\section*{Carrier profile and depth of a trap-free accumulation layer}

\paragraph{Premises and signs.}
A semiconductor fills $x>0$ and meets the gate insulator at $x=0$. It is a continuum of uniform absolute permittivity $\varepsilon$, in equilibrium at temperature $T$, and nothing varies along the interface. Its charge consists of mobile electrons of density $n(x)$, with no traps, no holes and no fixed background charge. The elementary charge is $q>0$, Boltzmann's constant is $k$, and $V_T=kT/q$. The potential $\psi$ is zero where the conduction-band edge would coincide with the Fermi level. The field is $E=-\psi'$, a prime meaning $d/dx$. With $N$ the effective density of states, Boltzmann statistics and Gauss's law read
\begin{equation}\label{eq:basic}
n=N e^{\psi/V_T},\qquad \varepsilon E'=-qn .
\end{equation}
Differentiating the first relation gives
\begin{equation}\label{eq:balance}
n'=-\frac{nE}{V_T}.
\end{equation}
The surface density $n_s=n(0)$ is a number per volume. The sheet charge $Q=q\int n\,dx$, taken over the film, is a finite positive charge per area. A film is called thick when it extends to infinity and the field vanishes there.

\paragraph{Problem 1. On the sheet charge: where does the integration constant go?}
Find $Q$ in terms of $n_s$ for a thick film, without solving for the profile.

\emph{Solution.}
Multiply Gauss's law by $E$ and use \eqref{eq:balance}:
\begin{equation}
\left(\tfrac12\varepsilon E^2\right)'=-qnE=kT\,n' .
\end{equation}
Hence
\begin{equation}\label{eq:first}
\tfrac12\varepsilon E^2-kT\,n=\text{constant}.
\end{equation}
Integrating Gauss's law from $x$ to infinity gives $\varepsilon E(x)=q\int_x^\infty n\,dx$. The field is therefore positive, and $\varepsilon E(0)=Q$. By \eqref{eq:balance} the density falls monotonically, and since its integral is finite it falls to zero. Both terms of \eqref{eq:first} vanish at infinity, so the constant is zero:
\begin{equation}\label{eq:Q}
E=\sqrt{\frac{2kT\,n}{\varepsilon}},\qquad Q=\sqrt{2\varepsilon kT\,n_s}.
\end{equation}
Doubling the sheet charge thus multiplies the surface density by four.

\paragraph{Problem 2. On the profile: why a power law?}
Find $n(x)$, $E(x)$ and $\psi(x)$, and identify the length on which they vary.

\emph{Solution.}
Inserting the field \eqref{eq:Q} into \eqref{eq:balance} leaves an equation for the density alone,
\begin{equation}
n'=-\sqrt{\frac{2q^2}{\varepsilon kT}}\;n^{3/2},
\qquad\text{that is,}\qquad
\left(n^{-1/2}\right)'=\sqrt{\frac{q^2}{2\varepsilon kT}} .
\end{equation}
So $n^{-1/2}$ grows linearly with depth. Starting from $n_s^{-1/2}$ at the interface,
\begin{equation}\label{eq:profile}
n(x)=\frac{n_s}{(1+x/a)^2},\qquad
a=\sqrt{\frac{2\varepsilon kT}{q^2n_s}}=\frac{2\varepsilon kT}{qQ},
\end{equation}
where the last form follows by eliminating $n_s$ with \eqref{eq:Q}. Equations \eqref{eq:balance} and \eqref{eq:basic} then give, with $\psi_s=\psi(0)$,
\begin{equation}\label{eq:field}
E(x)=\frac{2V_T}{x+a},\qquad
\psi(x)=\psi_s-2V_T\ln\left(1+\frac{x}{a}\right).
\end{equation}
By \eqref{eq:balance} the local decay length of the density is $V_T/E=(x+a)/2$. A constant field would give a constant decay length and an exponential profile. Here the electrons nearer the gate screen the field from those behind them, so the decay length grows with depth.

The profile can also be written $n=2\varepsilon kT/[q^2(x+a)^2]$. At a fixed depth $x>0$ it rises with $Q$ towards the ceiling $2\varepsilon kT/(q^2x^2)$, which contains no reference to the gate.

\paragraph{Problem 3. On the word ``depth'': median or mean?}
Find the fraction $f(x)$ of the charge that lies between the interface and the depth $x$. Then examine the mean depth.

\emph{Solution.}
Integration of \eqref{eq:profile} gives
\begin{equation}\label{eq:fraction}
q\int_0^x n\,dx=qn_sa\,\frac{x}{x+a},\qquad
Q=qn_sa,\qquad f(x)=\frac{x}{x+a}.
\end{equation}
The relation $Q=qn_sa$ agrees with \eqref{eq:Q} and shows that a uniform slab of density $n_s$ and thickness $a$ would hold the whole charge. Since $f(a)=1/2$, half of the actual charge lies within the depth $a$, which is therefore the median. At that depth the field is half its surface value, the density is $n_s/4$, and the potential has dropped by $2V_T\ln2$. A general fraction $f$ lies within $af/(1-f)$: three quarters within $3a$, nine tenths within $9a$.

The first moment, taken up to a depth $X$, is
\begin{equation}
\frac{q}{Q}\int_0^X x\,n\,dx
=a\left[\ln\left(1+\frac{X}{a}\right)-\frac{X}{X+a}\right].
\end{equation}
It grows without bound as $X\to\infty$. The thick film has a finite median depth and no finite mean depth.

\paragraph{Problem 4. On the word ``thick'': compared with what?}
Let the film end at $x=d$, with zero field at its back surface. For the same $Q$, find the surface density, the median depth and the mean depth. Keep the symbols $a=2\varepsilon V_T/Q$ and $n_s=Q^2/(2\varepsilon kT)$ for the thick-film values.

\emph{Solution.}
With $n_b=n(d)$, the constant in \eqref{eq:first} is $-kT\,n_b$. Gauss's law becomes an equation for the field alone:
\begin{equation}\label{eq:back}
n=n_b+\frac{\varepsilon E^2}{2kT},\qquad
E'=-\frac{qn_b}{\varepsilon}-\frac{E^2}{2V_T}.
\end{equation}
Define $\theta>0$ by $n_b=2\varepsilon kT\,\theta^2/(q^2d^2)$. Separating variables with $E(d)=0$ gives
\begin{equation}
E=\frac{2V_T\theta}{d}\tan\left[\theta\left(1-\frac{x}{d}\right)\right],\qquad
n=\frac{n_b}{\cos^2[\theta(1-x/d)]}.
\end{equation}
A finite density throughout the film requires $\theta<\pi/2$. The condition $\varepsilon E(0)=Q$ reads
\begin{equation}\label{eq:theta}
\theta\tan\theta=\frac{d}{a}.
\end{equation}
Its left side rises from zero to infinity on this interval, so there is one root. Write $\tau=\tan\theta=d/(a\theta)$. Then $n_b/n_s=1/\tau^2$, and \eqref{eq:back} gives
\begin{equation}\label{eq:surface}
\frac{n(0)}{n_s}=1+\frac{1}{\tau^2}<1+\left(\frac{\pi a}{2d}\right)^2 .
\end{equation}
The charge beyond $x$ is $\varepsilon E(x)$, so the median $x_{1/2}$ lies where the field has halved: $\tan[\theta(1-x_{1/2}/d)]=\tau/2$. The subtraction formula for the tangent, with $d/\theta=a\tau$, yields
\begin{equation}\label{eq:median}
x_{1/2}=a\,\tau\arctan\frac{\tau}{2+\tau^2}.
\end{equation}
For the mean, insert $qn=-\varepsilon E'$ and integrate by parts. The boundary terms vanish, leaving
\begin{equation}\label{eq:mean}
\bar x=\frac{q}{Q}\int_0^d x\,n\,dx=\frac{\varepsilon}{Q}\int_0^d E\,dx
=\frac{a}{2}\ln\left(1+\tau^2\right).
\end{equation}
As $d/a\to\infty$, $\theta\to\pi/2$ and $\tau\to\infty$. Then $n(0)\to n_s$ and $x_{1/2}\to a$, while $\bar x$ grows as $a\ln[2d/(\pi a)]$. ``Thick'' therefore means $d\gg a$, a condition on the sheet charge as well as on the film.

How thick must the film be before the depth of the charge stops depending on $d$? The plot shows the median \eqref{eq:median} and the mean \eqref{eq:mean} against $d/a$ at fixed $Q$, and hence fixed $a$. The two nearly coincide for $d\ll a$, but the median levels off at $a$ once $d\gg a$, while the mean keeps rising as the logarithm of $d$ and depends on the back surface however thick the film is.

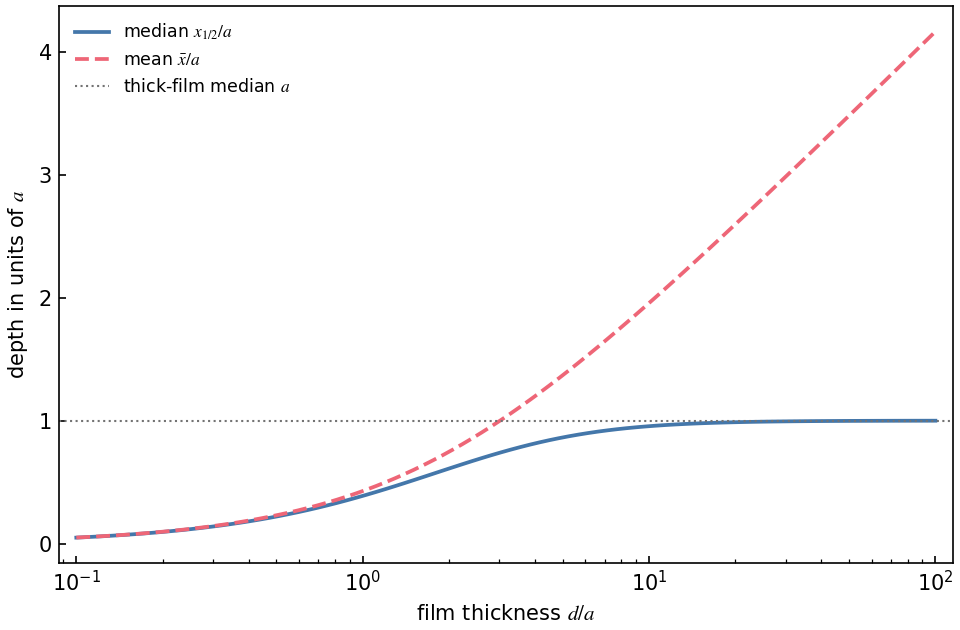

For example, take a model oxide-semiconductor channel with assumed values $\varepsilon/\varepsilon_0=10$, $d=10$~nm and $T=300$~K, where $\varepsilon_0$ is the vacuum permittivity. At $Q/q=5 \times 10^{11}$~cm$^{-2}$ it has $a=5.71$~nm. Equations \eqref{eq:theta}--\eqref{eq:median} give $n(0)/n_s=1.35$ and a median depth of $3.23$~nm, smaller than $a$.

\paragraph{Problem 5. On the other premises: how small is small?}
For a thick film, find how uniform ionised donors of density $N_B<n_s$ change \eqref{eq:Q}. Then bound the error of the Boltzmann occupation at a given potential.

\emph{Solution.}
With donors, Gauss's law is $\varepsilon E'=-q(n-N_B)$, and the neutral interior has $n=N_B$ and $E=0$. Equation \eqref{eq:balance} is unchanged, so the step of Problem~1 gives
\begin{equation}
\left(\tfrac12\varepsilon E^2\right)'=kT\left(1-\frac{N_B}{n}\right)n' .
\end{equation}
Integrate from the interior to the surface. The net sheet charge $Q_{\rm net}=\varepsilon E(0)$ obeys
\begin{equation}\label{eq:delta}
Q_{\rm net}^2=2\varepsilon kT\,n_s(1-\delta),\qquad
\delta=\frac{N_B}{n_s}\left(1+\ln\frac{n_s}{N_B}\right).
\end{equation}
The background drops out of the charge relation when $\delta\ll1$, and out of Gauss's law at depths where $n\gg N_B$.

A state at or above the band edge has a Boltzmann occupation $b\le n/N\le n_s/N$. Its Fermi--Dirac occupation is $b/(1+b)$. The first exceeds the second by the factor $1+b$, so the relative excess is at most $n_s/N$, for every state and at every depth.

\paragraph{Problem 6. On the gate voltage, and on holes.}
The insulator has thickness $t_{\rm ox}$, permittivity $\varepsilon_{\rm ox}$ and capacitance per area $C=\varepsilon_{\rm ox}/t_{\rm ox}$. A grounded contact fixes the Fermi level of a thick film without background charge. Find $Q$ and $a$ from the gate voltage $V_G$, first for electrons and then for holes.

\emph{Solution.}
The potential \eqref{eq:field} has no finite limit in the interior, so the band bending cannot be measured from there. The zero of $\psi$ chosen in \eqref{eq:basic} avoids this difficulty. Continuity of the electric displacement adds a voltage $Q/C$ across the insulator. Collect the work-function offset and the effect of any fixed insulator charge in a constant $V_0$, and define the drive $U=V_G-V_0$. Then
\begin{equation}\label{eq:gate}
U=\frac{Q}{C}+\psi_s,\qquad
\psi_s=V_T\ln\frac{n_s}{N}=2V_T\ln\frac{Q}{Q_N},
\end{equation}
where $Q_N=\sqrt{2\varepsilon kT\,N}$. With $w=Q/(2CV_T)$ and $w_N=Q_N/(2CV_T)$, this relation and the depth become
\begin{equation}\label{eq:w}
w+\ln\frac{w}{w_N}=\frac{U}{2V_T},\qquad
a=\frac{\varepsilon}{\varepsilon_{\rm ox}}\,\frac{t_{\rm ox}}{w}.
\end{equation}
The left side of the first equation increases through all real values, so each drive gives one $w$. For $U>0$, dropping $\psi_s$ gives the capacitor estimate $Q\approx CU$ and the depth
\begin{equation}\label{eq:estimate}
a_C=2\,\frac{\varepsilon}{\varepsilon_{\rm ox}}\,\frac{V_T}{U}\,t_{\rm ox},\qquad
\frac{a_C}{a}=\frac{Q}{CU}=1-\frac{\psi_s}{U}.
\end{equation}
When $|\psi_s|\ll U$, the layer thins as $1/U$ and its surface density grows as $U^2$.

For holes of density $p$, put the zero of potential where the valence-band edge would coincide with the Fermi level, and let $N$ refer to that band. Then $p=Ne^{-\psi/V_T}$ and $\varepsilon E'=qp$. Reversing the signs of $\psi$ and $E$ restores \eqref{eq:basic}. All results therefore carry over with $p$ in place of $n$, acceptors in place of donors and $U=V_0-V_G$. The symbol $\psi_s$ then stands for $V_T\ln(p_s/N)$, the negative of the surface potential.

\paragraph{Problem 7. Holes in a pentacene film on silicon dioxide.}
A pentacene film lies on $300$~nm of SiO$_2$, and the gate is held at $V_G=-30$~V to accumulate holes. Represent the stack by a trap-free continuum model with the assumed parameters $\varepsilon/\varepsilon_0=3$, $\varepsilon_{\rm ox}/\varepsilon_0=3.9$, $N=3 \times 10^{21}$~cm$^{-3}$, $V_0=0$~V and $T=300$~K. The results are those of this model. Find the sheet charge, the surface density and the depth. Test the premises one at a time, with an assumed film thickness $d=50$~nm and an assumed acceptor density $N_B=1 \times 10^{16}$~cm$^{-3}$. Finally, find the share of the charge within an assumed molecular-layer thickness $\ell=1.5$~nm.

\emph{Solution.}
The drive is $U=30$~V, the thermal voltage is $V_T=25.9$~mV, and $C=11.5$~nF/cm$^2$. The root of \eqref{eq:w} is $w=582$, so that
\begin{equation}
Q=2CV_Tw=347\ \mathrm{nC/cm^2},\qquad
\frac{Q}{q}=2.16 \times 10^{12}\ \mathrm{cm^{-2}}.
\end{equation}
Equations \eqref{eq:Q} and \eqref{eq:profile} give
\begin{equation}
p_s=\frac{Q^2}{2\varepsilon kT}=5.46 \times 10^{19}\ \mathrm{cm^{-3}},\qquad
a=\frac{2\varepsilon kT}{qQ}=0.396\ \mathrm{nm}.
\end{equation}
From \eqref{eq:gate}, $\psi_s=-0.104$~V, negative because $p_s<N$. The capacitor estimate \eqref{eq:estimate}, which does not contain $N$, is $a_C=0.398$~nm and exceeds $a$ by $0.35$\,\%.

The assumed thickness gives $d/a=126$, and \eqref{eq:theta} gives $\tau=80.9$. By \eqref{eq:surface} and \eqref{eq:median}, the back surface raises the surface density by $0.015$\,\% and lowers the median depth by $0.036$\,\% at the same $Q$. The mean depth \eqref{eq:mean} is $\bar x=1.74$~nm, more than four times the median. The assumed acceptors lower $Q_{\rm net}^2$ at the same $p_s$ by $\delta=0.18$\,\%, according to \eqref{eq:delta}. The Boltzmann occupations exceed the Fermi--Dirac ones by at most $p_s/N=1.8$\,\%.

Since $a<\ell$, the continuum premise is used here on a length shorter than the assumed molecular layer. Under that premise, \eqref{eq:fraction} places half of the holes within $0.396$~nm of the oxide, a share $\ell/(\ell+a)=79$\,\% within the first layer, and nine tenths within $9a=3.57$~nm.